**Kink instability: force and curvature from the largest stable step**

**Statement.** Near one point of a band, let V = −Fx + Cy²/2 with F, C > 0. The images have spacing h along x and small transverse deflections y, and they move with unit mobility under the force normal to the band. Explicit steps Δt damp every Fourier mode of an unbounded row if and only if

- central tangent: Δt < τ_c = 2C/(C² + F²/h²)
- tangent toward the higher-energy neighbour (upwind): Δt < τ_u = 2/(C + 2F/h)

Two central limits, τ₁ and τ₂, at spacings h₁ > h₂ determine both parameters. With u = 2/τ and r = (h₁/h₂)²,

C = (r u₁ − u₂)/(r − 1)
F = h₁ √[C(u₂ − u₁)/(r − 1)]

**Problem.** A band on the Mueller-Brown surface is refined from 8 to 64 equally spaced images, end images included. Its length L = 2.45 is taken as the same for both, so h = L/(number of images − 1). At one point of the path, F and C are frozen and the local row is continued without end. The following readings, in reduced units, were made for this exercise and rounded to the last digit shown.

| Images | Tangent | Largest stable step |
|---|---|---|
| 8 | central | 2.90 × 10⁻³ |
| 64 | central | 7.86 × 10⁻⁵ |
| 64 | upwind | 3.05 × 10⁻⁴ |

Find C and F from the central readings, with error bounds, and test them on the third.

**Answer.** C = 380.2 ± 1.4 and F = 120.1 ± 0.4. The predicted upwind limit is 3.051 × 10⁻⁴, which agrees with the third reading within its rounding.

**Proof of the limits.** For slope s = dy/dx, the unit tangent is (1, s) to first order. Removing the tangential part of the force (F, −Cy) leaves the transverse component −Cy − Fs, so

dy/dt = −Cy − F dy/dx.

Insert yⱼ ∝ exp(ijθ), and let G be the factor by which one step multiplies the amplitude.

*Central:* s = (yⱼ₊₁ − yⱼ₋₁)/(2h) gives

|G|² = (1 − CΔt)² + (FΔt sin θ/h)².

The largest value is at θ = π/2, a kink pattern with a period of four images. Setting |G| < 1 there gives τ_c.

*Upwind:* energy falls along +x, so s = (yⱼ − yⱼ₋₁)/h. With ν = FΔt/h,

|G|² = (1 − CΔt)² − 2ν(1 − CΔt − ν)(1 − cos θ).

This is linear in cos θ, so its maximum lies at θ = 0 or π. The conditions are |1 − CΔt| < 1 and |1 − CΔt − 2ν| < 1. The second implies the first and gives τ_u.

**Proof of the inversion.** The central limit reads u = C + F²/(Ch²), which is linear in 1/h². Two readings give C and F²/C, hence F. Here r = 81.

**Errors.** A reading error δτ gives |δu| = u|δτ|/τ to first order. Differentiating the inversion at fixed r gives

δC = (r δu₁ − δu₂)/(r − 1)
δF/F = ½[δC/C + (δu₂ − δu₁)/(u₂ − u₁)] + δL/L

The stated bounds collect the coefficients of δu₁, δu₂ and δL, then add their absolute contributions for errors of half a unit in the last digit. An error in L leaves C unchanged.

**Consequence.** τ_u > τ_c holds exactly when h < F/(2C), here 0.158. The spacing falls from 0.350 to 0.0389 on refinement, so the central tangent allows the longer step at 8 images and the upwind tangent at 64.

The plot below shows both limits against the spacing h, with C = 380.2 and F = 120.1 held fixed, together with the three readings. The curves cross at h = F/(2C), and to the left of the crossing the central limit falls more steeply than the upwind one. The central readings lie on their curve by construction, while the upwind reading is the independent test.

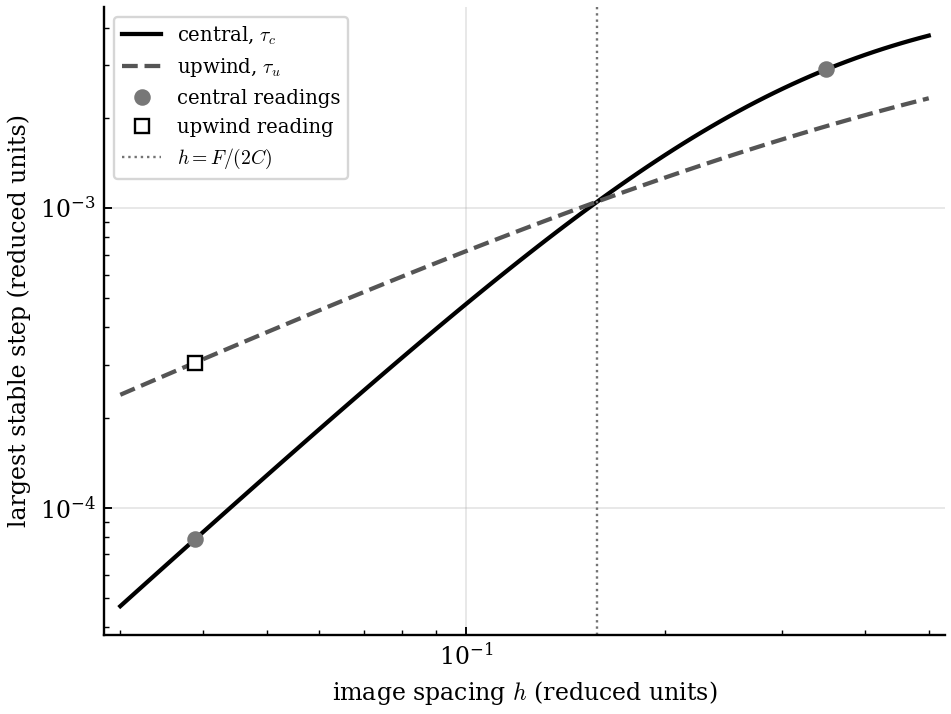

